# Does spreading the TiO2 cycles through an Al2O3–TiO2 supercycle beat running them as a block?

**Question.** My ALD supercycle has 20 Al2O3 cycles followed by 10 TiO2 cycles. I would like the cumulative number of TiO2 cycles to follow a uniform ramp. How far does the block order depart from that ramp? If I instead round the ramp to the nearest integer after every cycle, and let that decide which cycle comes next, how small does the departure become, and do I still get the same total ratio? I'd like to see it proved in two different ways.

---

**Answer.** Call an Al2O3 cycle A and a TiO2 cycle B. One supercycle contains $m\ge 1$ A cycles and $n\ge 1$ B cycles, $N=m+n$ in all. Let $b_k$ be the number of B cycles among the first $k$ cycles, with $b_0=0$. The uniform ramp is $kn/N$, and the cycle-order error is

$$e_k=b_k-\frac{kn}{N},\qquad k=0,1,\dots,N.$$

A negative $e_k$ means that TiO2 lags behind the ramp. The results are

$$\max_k|e_k|=\frac{mn}{m+n}\ \text{(block)},\qquad |e_k|\le\frac12\ \text{(rounding)},$$

and both schedules end with $b_N=n$.

The rounding bound is never the larger of the two, because

$$\frac{mn}{m+n}-\frac12=\frac{m(n-1)+n(m-1)}{2(m+n)}\ge 0.$$

Equality requires $m=n=1$. Every other supercycle gains from rounding.

For your supercycle, the block error reaches 6.67 cycles, while rounding keeps it to 1/3 of a cycle.

The cycle number $k$ runs from 0 to 30 in the plot of the cumulative TiO2 count $b_k$, with $m=20$ and $n=10$ held fixed; the straight line is the uniform ramp $kn/N$, and the points are the counts at the ends of cycles. The block order falls steadily further below the ramp until $k=20$ and then catches up, whereas the rounded order stays close to the ramp throughout. Both orders end on the ramp, at 10 TiO2 cycles.

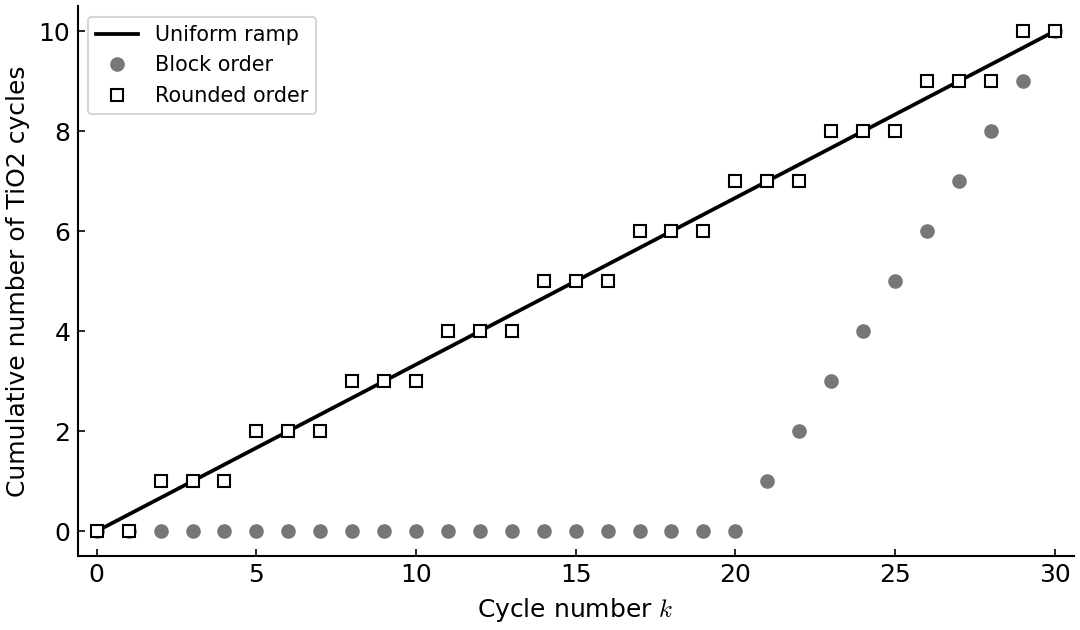

## Derivation 1: follow the ramp and round it

**Block order.** During the A block no B cycle has run, so

$$e_k=-\frac{kn}{N},\qquad 0\le k\le m.$$

This falls steadily from 0 to $-mn/N$. During the B block $b_k=k-m$, and therefore

$$e_k=k-m-\frac{kn}{N}=\frac{km}{N}-m=-\frac{m(N-k)}{N},\qquad m\le k\le N.$$

This rises steadily from $-mn/N$ back to 0. The largest magnitude is thus $mn/N$, reached at the change from A to B.

**Rounded order.** Round to the nearest integer, with ties going upward:

$$b_k=\left\lfloor\frac{kn}{N}+\frac12\right\rfloor.$$

First, this must be a schedule that a reactor can run: each cycle has to add either no B cycle or one. Between $k$ and $k+1$ the argument of the floor function grows by $n/N$, which lies strictly between 0 and 1. The floor therefore grows by 0 or 1. Run A in the first case and B in the second.

Next, any real $y$ satisfies $y-1<\lfloor y\rfloor\le y$. Setting $y=kn/N+1/2$ and subtracting $kn/N$ gives

$$-\frac12<e_k\le\frac12.$$

Finally, at $k=N$ the ramp equals the integer $n$, so $b_N=\lfloor n+1/2\rfloor=n$. The other $N-n=m$ cycles are A cycles, and the total ratio is unchanged.

This route also shows that rounding is optimal. Whatever the schedule, $b_k$ is an integer, so $|e_k|$ cannot be smaller than the distance from $kn/N$ to the nearest integer. Rounding attains that distance at every $k$.

## Derivation 2: carry an integer error and keep it in a window

This route uses no rounding function. Let $a$ and $b$ be the numbers of A and B cycles run so far, and define the integer

$$D=mb-na.$$

Since $k=a+b$,

$$e_k=b-\frac{(a+b)n}{m+n}=\frac{mb-na}{m+n}=\frac{D}{N}.$$

An A cycle changes $D$ by $-n$, and a B cycle changes it by $+m$.

**Block order.** Take *any* order of the $m$ A cycles and $n$ B cycles. Within the supercycle $0\le a\le m$ and $0\le b\le n$, so

$$-mn\le D\le mn.$$

Hence no order can have an error larger than $mn/N$. The block order passes through $a=m$, $b=0$, where $D=-mn$. It attains the limit, so no order has a larger maximum error.

**Error-feedback order.** Start with $D=0$ and apply this rule before each cycle:

- if $2D\le n-m$, run B;
- otherwise, run A.

I claim that $-N<2D\le N$ after every cycle. It holds at the start. Suppose it holds before some cycle, and let $D'$ be the value afterwards.

- *If B runs*, then $2D'=2D+2m\le (n-m)+2m=N$. Also $2D'>-N+2m>-N$.
- *If A runs*, then $2D>n-m$, so $2D'=2D-2n>-m-n=-N$. Also $2D'\le N-2n<N$.

The window is preserved in both cases. Dividing by $2N$ gives $-1/2<e_k\le 1/2$.

For the total, substitute $a=k-b_k$ into the definition of $D$:

$$D_k=mb_k-n(k-b_k)=Nb_k-nk.$$

At $k=N$ this becomes $D_N=N(b_N-n)$, a multiple of $N$. The one multiple of $N$ in the window $-N/2<D\le N/2$ is 0, so $b_N=n$.

The two routes give the same schedule. For each $k$, exactly one integer $b_k$ satisfies $-1/2<b_k-kn/N\le1/2$, and both constructions satisfy that condition.

## Your supercycle, cycle by cycle

With $m=20$ and $n=10$, the feedback rule gives:

| Cycle | Material | $D$ afterwards | Error $e_k$ |
|---|---|---|---|
| 1 | Al2O3 | -10 | −1/3 |
| 2 | TiO2 | 10 | +1/3 |
| 3 | Al2O3 | 0 | 0 |

After three cycles $D$ is back at its starting value, so the pattern repeats. The schedule is

$$(\text{Al}_2\text{O}_3,\ \text{TiO}_2,\ \text{Al}_2\text{O}_3)\times 10.$$

It has 30 cycles, of which 10 are TiO2, just like the block supercycle. The maximum error is smaller by a factor of 20.

The value 1/3 lies below the general bound for an arithmetic reason. Let $g$ be the greatest common divisor of $m$ and $n$, and put $q=N/g$ and $p=n/g$. The ramp is then $kp/q$, with $p$ and $q$ coprime, so $kp$ runs through every remainder modulo $q$. The greatest distance to an integer is

$$\max_k|e_k|=\frac{\lfloor q/2\rfloor}{q}.$$

This equals 1/2 for even $q$ and is smaller for odd $q$. Here $q=3$.

To turn cycles into thickness, take a model in which every TiO2 cycle adds an assumed 0.04 nm. The cumulative TiO2 thickness then departs from its ramp by at most 0.267 nm in the block order and 0.0133 nm in the feedback order.

## What each route assumes

**Both routes** take cycles as indivisible, compare with the ramp at the ends of cycles, and count cycles rather than deposited atoms. Equal cycle counts give equal TiO2 thickness if every TiO2 cycle deposits the same amount. Suppose instead that a TiO2 cycle adds $h'$ directly after an Al2O3 cycle and $h$ after another TiO2 cycle. Your block then gives $h'+(n-1)h$. In the feedback schedule each TiO2 cycle follows an Al2O3 cycle, which gives $nh'$. The totals differ by $(n-1)(h'-h)$, although the cycle ratio is the same.

**Derivation 1** assumes that the ramp is known as a function of the cycle number, and it needs a convention for ties. Its 1/2 bound uses no integer property of $m$ and $n$: it holds for any target fraction $x$ between 0 and 1 in place of $n/N$. Recovering the total exactly after $N$ cycles does require $Nx$ to be an integer.

**Derivation 2** assumes that the controller stores $D$ and applies the rule before each cycle. It needs no cycle number to choose the next material. The start $D=0$ can be relaxed to any integer $D_0$ in the window: $D_N-D_0=N(b_N-n)$ is still a multiple of $N$, and two values in that window differ by less than $N$. So $D_N=D_0$, and the supercycle still contains $n$ B cycles. In that case $D/N$ is the error including the initial offset $D_0/N$, and it is this total error that stays within 1/2.